\section*{An electron carried by a moving quantum dot: how does the final excitation respond?}

\textbf{Question.} One electron sits in the ground state of a gate-defined potential minimum in a semiconductor channel. The gates move the minimum by a distance $d$ in a time $T$ and stop it there. I want the sign and size of the response when I change one thing at a time:
\begin{enumerate}
\item[(a)] the distance is made longer by a fifth;
\item[(b)] the duration is made longer;
\item[(c)] the electron mass is doubled at the same gate potential;
\item[(d)] a uniform static force is added;
\item[(e)] the minimum is removed, a uniform force does the carrying, and this force is then doubled.
\end{enumerate}
In (a) to (d) I follow $\bar n$, the mean energy left above the ground level in units of the level spacing. In (e) I follow the position and width of the packet.

\subsection*{Model}

I take one dimension, an effective mass $m$ and a harmonic minimum that moves without changing shape:
\begin{equation}
V(x,t)=\tfrac12 m\omega^2\,[x-\xi(t)]^2,\qquad
\xi(t)=d\left[\frac tT-\frac{1}{2\pi}\sin\frac{2\pi t}{T}\right].
\end{equation}
The velocity $\dot\xi$ vanishes at $t=0$ and $t=T$, and
\begin{equation}
\ddot\xi=\frac{2\pi d}{T^2}\sin\frac{2\pi t}{T}.
\end{equation}
My parameters are an assumed mass of 0.2 free-electron masses, an assumed level spacing $\hbar\omega$ of 1 meV, and a distance $d$ of 500 nm. I measure the duration in oscillation periods, $u=\omega T/2\pi$, and start from $u=5/2$, which makes $T$ equal to 10.3 ps. The oscillator length $\ell=\sqrt{\hbar/m\omega}$ is 19.5 nm. All numbers below belong to this model.

\subsection*{The moving frame}

Let $x'=x-\xi(t)$ for any smooth $\xi$, with $p=-i\hbar\,\partial/\partial x'$. The function $\phi(x',t)=\psi(x'+\xi,t)$ picks up an extra term from the time dependence of its argument:
\begin{equation}
i\hbar\,\partial_t\phi=\left[\frac{p^2}{2m}-\dot\xi p+V(x'+\xi,t)\right]\phi .
\end{equation}
I complete the square, $p^2/2m-\dot\xi p=(p-m\dot\xi)^2/2m-m\dot\xi^2/2$. A factor $e^{-im\dot\xi x'/\hbar}$ on $\phi$ removes the momentum shift, and its time derivative adds $m\ddot\xi x'$. A second, purely time-dependent phase removes $-m\dot\xi^2/2$. So
\begin{equation}
\psi'(x',t)=\exp\left[-\frac i\hbar\left(m\dot\xi x'+\frac m2\int_0^t\dot\xi^2\,dt_1\right)\right]\psi(x'+\xi,t)
\end{equation}
evolves under
\begin{equation}
H'=\frac{p^2}{2m}+V(x'+\xi,t)+m\ddot\xi\,x'.
\end{equation}

For reasoning I ride on the minimum itself. There the potential is the static $\tfrac12m\omega^2x'^2$, and the transport enters $H'$ through the inertial force $-m\ddot\xi$.

For calculating I ride on a different point $X(t)$, which obeys Newton's law in the moving minimum:
\begin{equation}
\ddot X=-\omega^2(X-\xi),\qquad X(0)=\dot X(0)=0 .
\end{equation}
With $y=x-X$ and $\eta=X-\xi$, the terms linear in $y$ cancel:
\begin{equation}
H''=\frac{p^2}{2m}+\frac12m\omega^2y^2+\frac12m\omega^2\eta^2 .
\end{equation}
The last term is a number at each time and gives a phase. The ground state therefore remains the ground state in this frame. In the laboratory it is the same Gaussian, centred on $X$ and moving with $\dot X$.

The lag $\eta$ obeys $\ddot\eta+\omega^2\eta=-\ddot\xi$ and starts from rest at zero. For $u\neq1$ the solution is
\begin{equation}
\eta(t)=-\frac{d}{2\pi(u^2-1)}\left[\sin\frac{2\pi t}{T}-\frac1u\sin\omega t\right].
\end{equation}
At $t=T$ the minimum is at rest, so the displaced Gaussian has the mean energy $\hbar\omega/2+\tfrac12m\dot\eta^2+\tfrac12m\omega^2\eta^2$. I insert $\eta(T)$ and $\dot\eta(T)$ and divide the excess by $\hbar\omega$:
\begin{equation}
\bar n=\frac{d^2}{\ell^2}\,\frac{\sin^2\pi u}{2\pi^2u^2(u^2-1)^2}.
\end{equation}
The squared overlap of the displaced Gaussian with the ground state at rest is $e^{-\bar n}$.

At the starting point I get $\bar n$ = 0.193, and the electron is found excited with probability $1-e^{-\bar n}$ = 0.175.

\subsection*{(a) Longer distance, same duration}

\textbf{Reasoning.} The inertial force is proportional to $d$, and the equation for $\eta$ is linear. Both $\eta$ and $\dot\eta$ grow with $d$, and the energy grows with their squares. I predict a rise by $(6/5)^2$. Transport in the opposite direction, $d\to-d$, must give the same $\bar n$.

\textbf{Calculation.} The factor is 1.44, and $\bar n$ goes from 0.193 to 0.278.

\subsection*{(b) Longer duration, same distance}

\textbf{Reasoning.} The peak acceleration $2\pi d/T^2$ falls, which suggests less excitation. That is half of the story, because $\eta$ has a forced part with period $T$ and a free part with period $2\pi/\omega$. If $u$ is a whole number above 1, both parts complete whole cycles by the end. Then $\eta$ and $\dot\eta$ return to their initial value, zero. I predict no final excitation at $u=3$, and a revival when I lengthen $T$ further to $u=7/2$.

\textbf{Calculation.} At $u=3$ the sine vanishes and $\bar n=0$. At $u=7/2$ the sine squared is 1 again, as at $u=5/2$, and
\begin{equation}
\frac{\bar n(7/2)}{\bar n(5/2)}=\frac{(5/2)^2\,[(5/2)^2-1]^2}{(7/2)^2\,[(7/2)^2-1]^2}.
\end{equation}
This ratio is 0.111, so $\bar n$ = 0.0214. The sign of the response depends on where I start: from $5/2$ to $7/2$ periods the slower transport excites less, and from 3 to $7/2$ periods it excites more.

The plot below shows $\bar n$ against the duration, with the distance held at 500 nm, the mass at 0.2 free-electron masses and the level spacing at 1 meV. The excitation vanishes at each whole number of periods and revives in between, and the revival between 3 and 4 periods is much weaker than the one between 2 and 3.

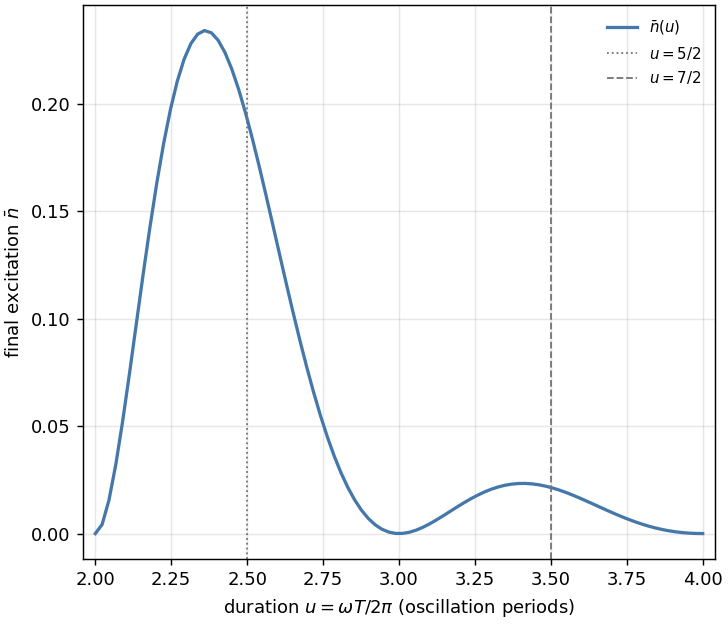

\subsection*{(c) Doubled mass, same gate potential}

\textbf{Reasoning.} The gates fix the curvature $m\omega^2$, so $\omega$ falls by $\sqrt2$ and so does $u$. Two things push $\bar n$ up. The inertial force $-m\ddot\xi$ doubles against an unchanged spring, and the oscillator frequency moves towards the frequency $2\pi/T$ of the acceleration. One thing pushes it down: $\sin^2\pi u$ stood at its maximum and can now be smaller. I need the sizes to settle the sign.

\textbf{Calculation.} At fixed curvature $1/\ell^2=m\omega/\hbar$ grows as $\sqrt m$, so
\begin{equation}
\bar n\propto\sqrt m\;\frac{1}{u^2(u^2-1)^2}\;\sin^2\pi u .
\end{equation}
The new $u$ is 1.77. The first two factors together rise by 17.3, while the sine squared drops from 1 to 0.444. The rise wins: $\bar n$ grows by a factor 7.67, to 1.48.

\subsection*{(d) An added uniform force}

\textbf{Reasoning.} A term $-Fx$ with constant $F$ moves the bottom of a harmonic minimum sideways and leaves its curvature alone. The inertial force is also the same as before. If the electron starts in the ground state of the combined potential, I predict no change in $\bar n$. The phase does respond: for $F>0$ the electron is carried to lower potential energy, so its phase must advance.

\textbf{Calculation.} Let $s=F/m\omega^2$ and $x'=y'+s$. In the frame of the minimum
\begin{equation}
H'=\frac{p^2}{2m}+\frac12m\omega^2y'^2+m\ddot\xi\,y'+\left[m\ddot\xi s-\frac{F^2}{2m\omega^2}-F\xi\right].
\end{equation}
The operator part is the one without the force, so $\bar n$ stays at 0.193. The bracket gives a phase. Its first term integrates to $ms[\dot\xi(T)-\dot\xi(0)]=0$, and $\int_0^T\xi\,dt=dT/2$. Compared with the run without the force, the final state is displaced by $s$ and multiplied by $e^{i\Phi}$ with
\begin{equation}
\Phi=\frac{FT}{2\hbar}\,(d+s).
\end{equation}
I assume a field of 100 V/cm, directed so that it pushes the electron forward. Then $s$ is 3.81 nm and $\Phi$ is 39.6 rad. Reversing the field changes the sign of both $F$ and $s$. The phase becomes −39.0 rad, slightly smaller in magnitude because the term in $F^2$ keeps its sign.

\subsection*{(e) No minimum, a uniform force instead}

Now the gates drop the confinement at $t=0$ and leave $V=-Fx$, with the force of (d).

\textbf{Reasoning.} I ride on $\xi=Ft^2/2m$. The inertial term $m\ddot\xi x'=Fx'$ cancels the force, and what remains is $H'=p^2/2m-F\xi$, free motion with a phase. The spreading at a given time cannot depend on $F$. Doubling $F$ should double the displacement at a given time and leave the width alone. At a given distance the electron arrives earlier, so it should arrive narrower.

\textbf{Calculation.} I return to the laboratory frame. The shift by $\xi$ is the operator $e^{-ip\xi/\hbar}$. The terms proportional to $F^2t^3/m$ in the phase add up to $-\tfrac12+\tfrac16+\tfrac16=-\tfrac16$, where the three parts come from $-m\dot\xi\,\xi$, from $\tfrac m2\int\dot\xi^2dt$ and from $\int F\xi\,dt$. The evolution operator is
\begin{equation}
U=e^{iFtx/\hbar}\exp\left[-\frac i\hbar\left(\frac{p^2t}{2m}+\frac{pFt^2}{2m}+\frac{F^2t^3}{6m}\right)\right].
\end{equation}
The first factor commutes with $x$, and the second shifts $x$ by the derivative of its bracket with respect to $p$:
\begin{equation}
U^\dagger xU=x+\frac{pt}{m}+\frac{Ft^2}{2m}.
\end{equation}
The oscillator ground state has variances $\ell^2/2$ and $\hbar^2/2\ell^2$ for $x$ and $p$, and no correlation between them. Hence
\begin{equation}
\langle x\rangle=\frac{Ft^2}{2m},\qquad
\sigma=\frac{\ell}{\sqrt2}\sqrt{1+\omega^2t^2}.
\end{equation}
The force is absent from $\sigma$, as predicted. The centre covers the distance $d$ in $\sqrt{2md/F}$, which is 10.7 ps, and the width has then grown from 13.8 nm to 224 nm. With the force doubled the centre arrives after 7.54 ps, with a width of 159 nm. The moving minimum of (a), (b) and (d), with the same electron mass, delivers the Gaussian with its initial width, 13.8 nm.